Hahn echo of a spin qubit beside one two-state trap: solution key

PROBLEM

A spin qubit in a silicon MOS quantum dot is modelled as a pure-dephasing qubit next to one charge trap. In the rotating frame, the trap shifts the angular frequency of the qubit by +v in one state and by −v in the other. It leaves either state with probability g per unit time, independently of the qubit and of its own past. Both states are equally likely at the start. The qubit begins in an equal superposition, and an instantaneous, perfect π pulse acts at t/2, where t is the total evolution time.

The trap is fast and weak, with v/g = 0.1. Its assumed switching rate is g = 10⁶ s⁻¹, so v = 1.00 × 10⁵ s⁻¹ as an angular frequency.

(a) Set up the smallest closed set of equations for the averaged coherence.
(b) Solve it for the echo signal W(t).
(c) Check the solution by counting trap flips.
(d) Find the stationary points of W(t) for v < g, v = g and v > g.
(e) Evaluate the signal for the given trap and compare it with free decay.
(f) Compare it with Gaussian noise of the same autocorrelation.

SOLUTION

(a) The smallest model

A trap with a single state would give a constant frequency shift. The phase collected before the π pulse would cancel the phase collected after it, and the echo would not decay. Two trap states are therefore the smallest number that gives a decay.

Let φ be the phase collected by the qubit. Let a₊ and a₋ be the averages of exp(iφ) over those histories that end with the trap in the + or the − state, each weighted with its probability. Before the pulse,

da₊/dt = (iv − g) a₊ + g a₋
da₋/dt = (−iv − g) a₋ + g a₊

with a₊ = a₋ = 1/2 at the start. Define two new quantities:

S = a₊ + a₋
Q = (a₊ − a₋)/i

S is the averaged coherence, normalised to 1 at the start. Q records the correlation between the phase and the present trap state. Adding and subtracting the two equations gives

dS/dt = −v Q
dQ/dt = v S − 2g Q
S(0) = 1, Q(0) = 0.

These are two real equations for two real numbers. The π pulse reverses the sign with which later frequency shifts enter the phase, so the same equations hold after the pulse with v replaced by −v.

(b) Closed solution

Write the matrix of the first interval as −g·1 + N, where N has the rows (g, −v) and (v, −g). Multiplication gives

N² = (g² − v²)·1 = m²·1, with m² = g² − v².

The exponential series then separates into even and odd powers of N. The propagator over a time τ is

exp(−gτ) [cosh(mτ)·1 + N sinh(mτ)/m].

Its first column gives S and Q at time τ without any pulse:

F(τ) = exp(−gτ) [cosh(mτ) + (g/m) sinh(mτ)]
Q(τ) = exp(−gτ) (v/m) sinh(mτ).

F is the free-decay signal.

Now set τ = t/2. After the pulse v changes sign, so the first row of the second propagator is (F(τ), +Q(τ)). It acts on the column (F(τ), Q(τ)) left by the first interval:

W(t) = F(t/2)² + Q(t/2)².

Inserting the two functions gives

W(t) = exp(−gt) [cosh²(mt/2) + (2g/m) sinh(mt/2) cosh(mt/2) + ((g² + v²)/m²) sinh²(mt/2)].

Use the half-angle relations cosh²(x/2) = (cosh x + 1)/2, sinh²(x/2) = (cosh x − 1)/2 and 2 sinh(x/2) cosh(x/2) = sinh x. The coefficient of cosh(mt) becomes (m² + g² + v²)/(2m²) = g²/m². The constant becomes (m² − g² − v²)/(2m²) = −v²/m². The result is

W(t) = exp(−gt) { [g² cosh(mt) − v²]/m² + (g/m) sinh(mt) }.

This is the general echo signal for the stated premises. It holds for every ratio v/g. For v > g, m is imaginary and W stays real, because each term is even in m. At v = g the limit m → 0 is taken.

Numerical check for the given trap at gt = 10. The half interval has gτ = 5, and the two-component model gives

F(τ) = 0.977705
Q(τ) = 0.0490057
F(τ)² + Q(τ)² = 0.958309.

The general formula gives W = 0.958309, the same value.

(c) Check by counting flips

The number of flips in the time t has a Poisson distribution with mean gt. Histories with n flips therefore contribute exp(−gt) gⁿ times a function of v and t alone. The curly bracket in W, expanded in powers of g at fixed v and t, must reproduce these functions.

No flip: the phase is refocused, so the contribution to the bracket is 1. At g = 0 we have m² = −v², and the bracket is indeed −v²/m² = 1.

One flip at time u: the final phase is ±2vu if u < t/2, and ±2v(t − u) if u > t/2. The two signs are equally likely, so each flip time contributes a cosine. The two halves of the interval contribute equally:

g · 2 ∫₀^(t/2) cos(2vu) du = g sin(vt)/v.

In the formula, the term linear in g is (g/m) sinh(mt) with m = iv, which is g sin(vt)/v. The two results agree, including the sign.

(d) Slope and plateaus

Differentiate W and use 1 − g²/m² = −v²/m². The terms in sinh(mt) cancel, and

dW/dt = −(g v²/m²) exp(−gt) [cosh(mt) − 1].

Case v < g. Here m is real and cosh(mt) > 1 for t > 0. The slope is negative at every t > 0, so there is no plateau after the start. The given trap belongs to this case.

Case v = g. The limit m → 0 gives

W = exp(−gt) (1 + gt + g²t²/2)
dW/dt = −(g³t²/2) exp(−gt).

Again the slope vanishes at t = 0 alone.

Case v > g. Put m = iμ with μ² = v² − g². Then

dW/dt = −(g v²/μ²) exp(−gt) [1 − cos(μt)].

The slope is never positive, and it vanishes at t_n = 2πn/μ with n = 0, 1, 2, … Since 1 − cos(μt) has a double zero there, the second derivative vanishes as well. For n ≥ 1 the curve falls on both sides of t_n, so each such point is a horizontal inflection. These are the plateaus. The slope oscillates, while W itself never rises. Inserting t_n into the general formula gives the plateau heights

W(t_n) = exp(−g t_n).

As a contrast to the given trap, take v/g = 5. The first plateau lies at gt = 1.283 and has the height W = 0.2773.

(e) The fast weak trap

For v < g, write the hyperbolic functions as exponentials:

W(t) = A exp[−(g − m)t] + B exp[−(g + m)t] − C exp(−gt)
A = g(g + m)/(2m²)
B = g(g − m)/(2m²)
C = v²/m².

For v/g = 0.1:

m/g = 0.994987
A = 1.00757
B = 0.002532
C = 0.01010
g − m = 5012.6 s⁻¹.

The slow rate can also be written g − m = v²/(g + m). It tends to v²/(2g) as v/g → 0, so in this limit a faster trap at fixed v dephases the qubit more slowly.

Define the echo time T_E by W(T_E) = 1/e. Keeping the slow term alone gives

T_E = (1 + ln A)/(g − m) = 2.0100 × 10⁻⁴ s, or gT_E = 201.00.

The two omitted terms have coefficients below 1 and carry at least the factor exp(−gT_E) = 5.1 × 10⁻⁸⁸. They do not affect the printed digits.

The slow part of the free decay F(t) has the same rate g − m, but its amplitude is (g + m)/(2m). Its 1/e time is

T_F = {1 + ln[(g + m)/(2m)]}/(g − m) = 2.0000 × 10⁻⁴ s.

The two amplitudes differ by the factor g/m, so the time gained by the π pulse is

T_E − T_F = ln(g/m)/(g − m) = 1.003 × 10⁻⁶ s.

In the limit v/g → 0 this gain tends to 1/g, the mean dwell time of the trap in one state. The pulse thus lengthens the coherence by about one dwell time, while the decay itself lasts about 201 dwell times.

(f) Comparison with Gaussian noise

An even number of flips leaves the trap in its original state, and an odd number reverses it. The Poisson distribution then gives the frequency autocorrelation v² exp(−2g|t₁ − t₂|). Gaussian noise with zero mean and this autocorrelation gives the echo exp(−χ), where χ is half the mean square phase. Let J₁ be the double integral of exp(−2g|t₁ − t₂|) with both times in the same half of the sequence, and J₂ the integral with one time in each half:

J₁ = [gt − 1 + exp(−gt)]/(2g²)
J₂ = [1 − exp(−gt)]²/(4g²).

There are two equal-half terms with a plus sign and two cross terms with a minus sign. Hence χ = v²(J₁ − J₂), or

χ(t) = (v²/4g²) [2gt − 3 + 4 exp(−gt) − exp(−2gt)].

Values for v/g = 0.1:

gt = 1: free decay 0.99716; trap echo 0.99916; Gaussian echo 0.99916
gt = 10: free decay 0.95351; trap echo 0.95831; Gaussian echo 0.95839
gt = 100: free decay 0.60730; trap echo 0.61035; Gaussian echo 0.61110
gt = 200: free decay 0.36788; trap echo 0.36973; Gaussian echo 0.37065

At long times the Gaussian rate is v²/(2g), whereas the trap gives v²/(g + m). Their ratio, trap to Gaussian, is 2g/(g + m) = 1.0025. The Gaussian 1/e time is 2.0150 × 10⁻⁴ s, slightly longer than T_E.

At the first plateau of the contrast case v/g = 5, the Gaussian expression gives 0.0239 instead of 0.277. The trap echo is larger there by a factor of 11.6. The two traps obey the same formula for W: the fast weak one gives a smooth decay close to the Gaussian result, and the strongly coupled one gives plateaus that the Gaussian expression does not reproduce.

The scaled time gt is varied from 0 to 3 in the plot, which shows the trap echo and the Gaussian echo at fixed v/g = 5. The trap echo levels off at the two marked times t₁ and t₂, whereas the Gaussian echo falls towards zero without a plateau.

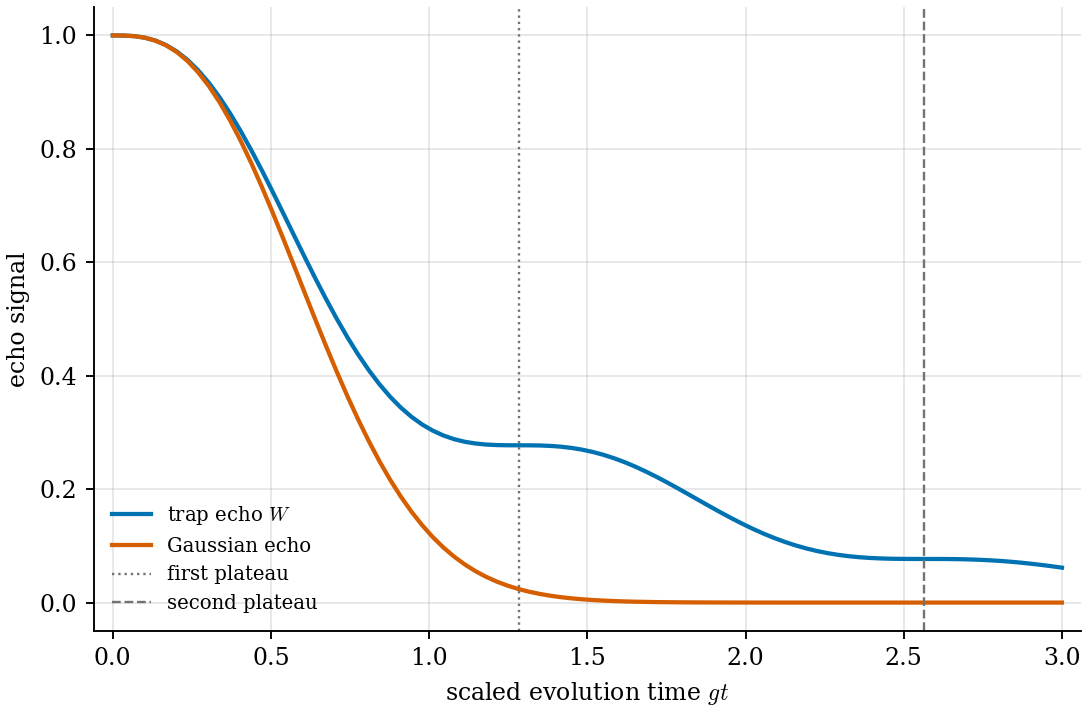

FINAL ANSWER

W(t) = exp(−gt) { [g² cosh(mt) − v²]/m² + (g/m) sinh(mt) }, with m² = g² − v².

For the given fast weak trap, W decreases without plateaus and reaches 1/e at t = 2.010 × 10⁻⁴ s.